# Crossover from single-electron to multiple-electron bond breaking

## Statement

A bond in a SiON gate dielectric lies beside a local leakage path that carries a current $I$. The bond is modelled as a truncated harmonic oscillator with bound levels $n=0,1,\dots,N$, where $N\ge 1$. It is broken when it reaches level $N+1$, and it can also be broken directly by one electron. The rates are:

| Process | Rate |
|---|---|
| excitation $n\to n+1$ | $\lambda_n=(n+1)U$ |
| relaxation $n\to n-1$ | $\mu_n=nD$ |
| direct breaking, from any bound level | $cU$ |

Here $U$ is the excitation rate of the lowest step, $D$ is the relaxation rate from level 1 to level 0, and $c$ is a positive dimensionless number. Write $r=U/D$. The bond starts in level 0, and breaking is irreversible.

**Result.** For $r\ll1$ the ladder of successive excitations breaks the bond at the rate

$$k_{\rm L}\simeq (N+1)\,U\,r^{N}. \tag{1}$$

It overtakes direct breaking at

$$\boxed{\;\left(\frac{U}{D}\right)_{\rm cross}\simeq r_c=\left(\frac{c}{N+1}\right)^{1/N}\;} \tag{2}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1, in (1) as $r\to0$ and in (2) as $c\to0$, at fixed $N$.

Let the gate voltage be fixed, so that $c$ is constant, and let the current vary through the conductance of the path. Let $U=\eta I/q$, where $q$ is the elementary charge and $\eta$ is a constant number of lowest-step excitations per electron, and let $D$ be independent of $I$. The breaking rate then goes as $I^{1}$ for $r\ll r_c$ and as $I^{N+1}$ for $r_c\ll r\ll1$.

## Current exponent and a worked model

Equation (2) turns the sum of the direct rate and the ladder rate (1) into

$$R=cU(1+x),\qquad x=\left(\frac{r}{r_c}\right)^N=\left(\frac{I}{I_c}\right)^N,\qquad I_c=\frac{q\,r_cD}{\eta}. \tag{3}$$

The local current exponent is therefore

$$p=\frac{d\ln R}{d\ln I}=1+\frac{Nx}{1+x}. \tag{4}$$

It rises from 1 through $1+N/2$ at the crossover towards $N+1$.

For a model path, take the assumed values $N=$ 5, $D=$ 10¹⁰ s$^{-1}$, $c=$ 10⁻¹² and $\eta=$ 0.01. Equation (2) gives $r_c=$ 0.00278, which is below 1/100. The crossover lies at $U=$ 2.78 × 10⁷ s$^{-1}$, or a local current $I_c=$ 0.446 nA. Equations (3) and (4) then give:

| $I/I_c$ | $I$ (nA) | $R$ (s$^{-1}$) | ladder share of $R$ (%) | exponent $p$ |
|---|---|---|---|---|
| 1/2 | 0.223 | 1.43 × 10⁻⁵ | 3.0 | 1.2 |
| 1 | 0.446 | 5.56 × 10⁻⁵ | 50.0 | 3.5 |
| 2 | 0.891 | 0.00184 | 97.0 | 5.8 |

The crossover matters for lifetime projection. If the pure ladder law is extended to a current below $I_c$, it predicts the rate $cUx$ instead of $cU(1+x)$. The projected bond lifetime is then too long by the factor $1+1/x=1+(I_c/I)^N$. At half the crossover current this factor is 33 in the model.

The breaking rate $R$ from equation (3) is plotted against the local current $I$, together with its direct part $cU$ and its ladder part $cUx$, for fixed $N=$ 5, $D=$ 10¹⁰ s$^{-1}$, $c=$ 10⁻¹² and $\eta=$ 0.01. The two parts cross at $I_c$, where $R$ bends from the direct line to the much steeper ladder line. Below $I_c$ the extended ladder line falls increasingly far below $R$, which is the error in the projected lifetime.

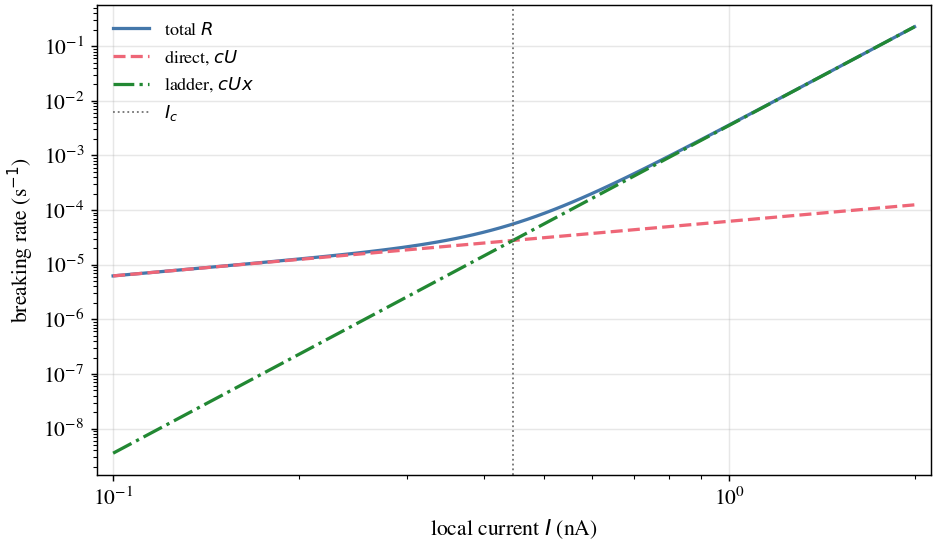

## First derivation: passage times

This route compares the mean breaking times of the two channels, each acting alone. Direct breaking at the constant rate $cU$ has the mean time $1/(cU)$. The mean time $T$ of the ladder follows step by step.

**One step.** Let $\tau_n$ be the mean time from the first arrival at level $n$ to the first arrival at level $n+1$. The bond waits in level $n$ for a mean time $1/(\lambda_n+\mu_n)$. It then moves up with probability $\lambda_n/(\lambda_n+\mu_n)$. Otherwise it moves down, must first return to $n$, and starts again. Hence

$$\tau_n=\frac{1}{\lambda_n+\mu_n}+\frac{\mu_n}{\lambda_n+\mu_n}\,(\tau_{n-1}+\tau_n).$$

Multiplying by $\lambda_n+\mu_n$ and cancelling $\mu_n\tau_n$ gives

$$(n+1)U\tau_n=1+nD\,\tau_{n-1}. \tag{5}$$

**Solution of the recurrence.** Define $s_n=(n+1)U\tau_n$. Since $nU\tau_{n-1}=s_{n-1}$, equation (5) becomes

$$s_n=1+\frac{s_{n-1}}{r},\qquad s_0=1,$$

with the solution $s_n=\sum_{j=0}^{n}r^{-j}$. The total passage time from level 0 to level $N+1$ is the sum of the step times:

$$T=\sum_{n=0}^{N}\tau_n=\frac1U\sum_{n=0}^{N}\frac{1}{n+1}\sum_{j=0}^{n}r^{-j}. \tag{6}$$

**Small ratio.** The highest inverse power in (6) is $r^{-N}$, and it occurs once, with coefficient $1/(N+1)$. Factor it out:

$$T=\frac{g(r)}{(N+1)U r^N},\qquad g(r)=\sum_{n=0}^{N}\frac{N+1}{n+1}\sum_{j=0}^{n}r^{N-j}. \tag{7}$$

The polynomial $g$ has positive coefficients and $g(0)=1$. With $k_{\rm L}=1/T$, equation (1) follows as $r\to0$.

**Crossover.** The channels have equal mean times when $T=1/(cU)$, that is, when $UT=1/c$. By (6), $UT$ depends on $r$ alone and decreases strictly with $r$. It falls from infinity at $r\to0$ to $\sum_{n=0}^{N}1/(n+1)$ at $r\to\infty$. There is thus one crossing $r_*$ whenever $1/c$ exceeds this last sum, and above it the ladder is the faster channel. Inserting (7) gives

$$r_*=r_c\,[g(r_*)]^{1/N}. \tag{8}$$

As $c\to0$, the required value of $UT$ diverges, so $r_*\to0$ and $g(r_*)\to1$. Therefore $r_*/r_c\to1$, which is (2).

**First correction.** The term linear in $r$ in $g$ comes from $j=N-1$. It receives 1 from $n=N$ and $(N+1)/N$ from $n=N-1$, so

$$g(r)=1+\frac{2N+1}{N}\,r+O(r^2),\qquad r_*=r_c\left[1+\frac{2N+1}{N^2}\,r_c+O(r_c^2)\right]. \tag{9}$$

For the model above, the numerical solution of $UT=1/c$ gives $r_*/r_c=$ 1.0012.

Equation (7) also limits the range of the upper exponent. At constant $D$,

$$\frac{d\ln k_{\rm L}}{d\ln I}=N+1-\frac{d\ln g}{d\ln r}=N+1-\frac{2N+1}{N}\,r+O(r^2).$$

The exponent $N+1$ thus belongs to $r\ll1$.

## Second derivation: determinant and slowest decay

This route uses the decay of the survival probability and needs no passage times.

**Rate matrix.** Let $P_n(t)$ be the probability that the bond is intact and in level $n$. Collect these into a vector $P$. Then

$$\frac{dP}{dt}=-(K+cU\,\mathbf 1)P,$$

where $\mathbf 1$ is the unit matrix and the nonzero elements of $K$ are

$$K_{nn}=(n+1)U+nD,\quad K_{n+1,n}=-(n+1)U,\quad K_{n-1,n}=-nD,$$

with all indexes between 0 and $N$. Direct breaking adds a multiple of the unit matrix, so it shifts every decay rate by $cU$ and leaves the eigenvectors unchanged.

The substitution $P_n=r^{n/2}y_n$ makes $K$ symmetric, with off-diagonal elements $-(n+1)\sqrt{UD}$ between levels $n$ and $n+1$. Its eigenvalues $k_0\le k_1\le\dots\le k_N$ are therefore real. All its neighbouring levels are coupled by negative elements. By the Perron–Frobenius theorem the lowest eigenvalue is simple and its eigenvector can be chosen with all components positive. A bond that starts in level 0 therefore contains this mode, and at late times its breaking rate tends to

$$R=cU+k_0. \tag{10}$$

The ladder contribution is $k_0$.

**Determinant.** Replace the last row of $K$ by the sum of all rows, which leaves the determinant unchanged. In every column but the last, the gains and losses cancel. The last column keeps the loss $(N+1)U$. The new row is $(0,\dots,0,(N+1)U)$, and expansion along it gives

$$\det K^{(N)}=(N+1)U\,\det K^{(N-1)}.$$

Here $K^{(N-1)}$ is the matrix of the same kind with highest level $N-1$. Since $\det K^{(0)}=U$,

$$\prod_{n=0}^{N}k_n=\det K=(N+1)!\,U^{N+1}. \tag{11}$$

**The other eigenvalues.** At $U=0$ the original matrix $K$ is upper triangular, with diagonal elements $0,D,2D,\dots,ND$. These are its eigenvalues, and all are simple. The matrix $K/D$ is linear in $r$, so its simple eigenvalues are smooth functions of $r$ near $r=0$. Hence

$$\prod_{n=1}^{N}k_n=N!\,D^N h(r),\qquad h(0)=1, \tag{12}$$

with $h$ smooth near $r=0$.

**Ladder rate and crossover.** Dividing (11) by (12) gives

$$k_0=\frac{(N+1)!\,U^{N+1}}{N!\,D^N h(r)}=\frac{(N+1)U r^N}{h(r)}. \tag{13}$$

This is (1) as $r\to0$. The two terms in (10) are equal when

$$c=\frac{(N+1)r^N}{h(r)}. \tag{14}$$

Near $r=0$ the right side rises continuously from zero, because $h$ is smooth and $h(0)=1$. A sufficiently small $c$ therefore has one solution in this neighbourhood. The solution tends to zero with $c$, and there $h\to1$. Equation (2) follows. Above the solution, within the same neighbourhood, $k_0$ exceeds $cU$.

**Comparison of the routes.** For $N=3$ and a chosen ratio $r=$ 0.01, division of the ladder rate by its leading form $(N+1)Ur^N$ gives 0.9768 from the passage time (6) and 0.9768 from the lowest eigenvalue of $K$.

## What each route assumes

**Both routes** assume memoryless transitions between neighbouring levels, excitation rates proportional to $n+1$, relaxation rates proportional to $n$, and irreversible breaking at level $N+1$. The factor $N+1$ in (1) rests on these rates. Both reach (2) in the limit $c\to0$ at fixed $N$.

**The passage-time route** assumes a start in level 0 and defines the crossover by equal mean times of the separate channels. It needs the direct rate $cU$ when that channel acts alone. It does not need the distribution of the ladder's breaking times.

**The determinant route** defines the crossover by equal contributions to the late breaking rate. It requires the direct rate to be the same in every bound level, since this makes the direct contribution a multiple of the unit matrix. The start may be any distribution over the bound levels, because the slowest mode has positive overlap with each of them.

**The current exponents** need further premises: $U\propto I$, and $c$ and $D$ independent of $I$. The crossover ratio (2) does not require constant $D$. If the current also induces relaxation, so that $D=D_0+U$ with constant $D_0$, the ratio $U/D=r_c$ corresponds to

$$\frac{U}{D_0}=\frac{r_c}{1-r_c}.$$

In that case $d\ln r/d\ln U=1-r$, and the leading ladder rate (1) has the exponent $1+N(1-r)$. It tends to the same value $N+1$ as $r\to0$.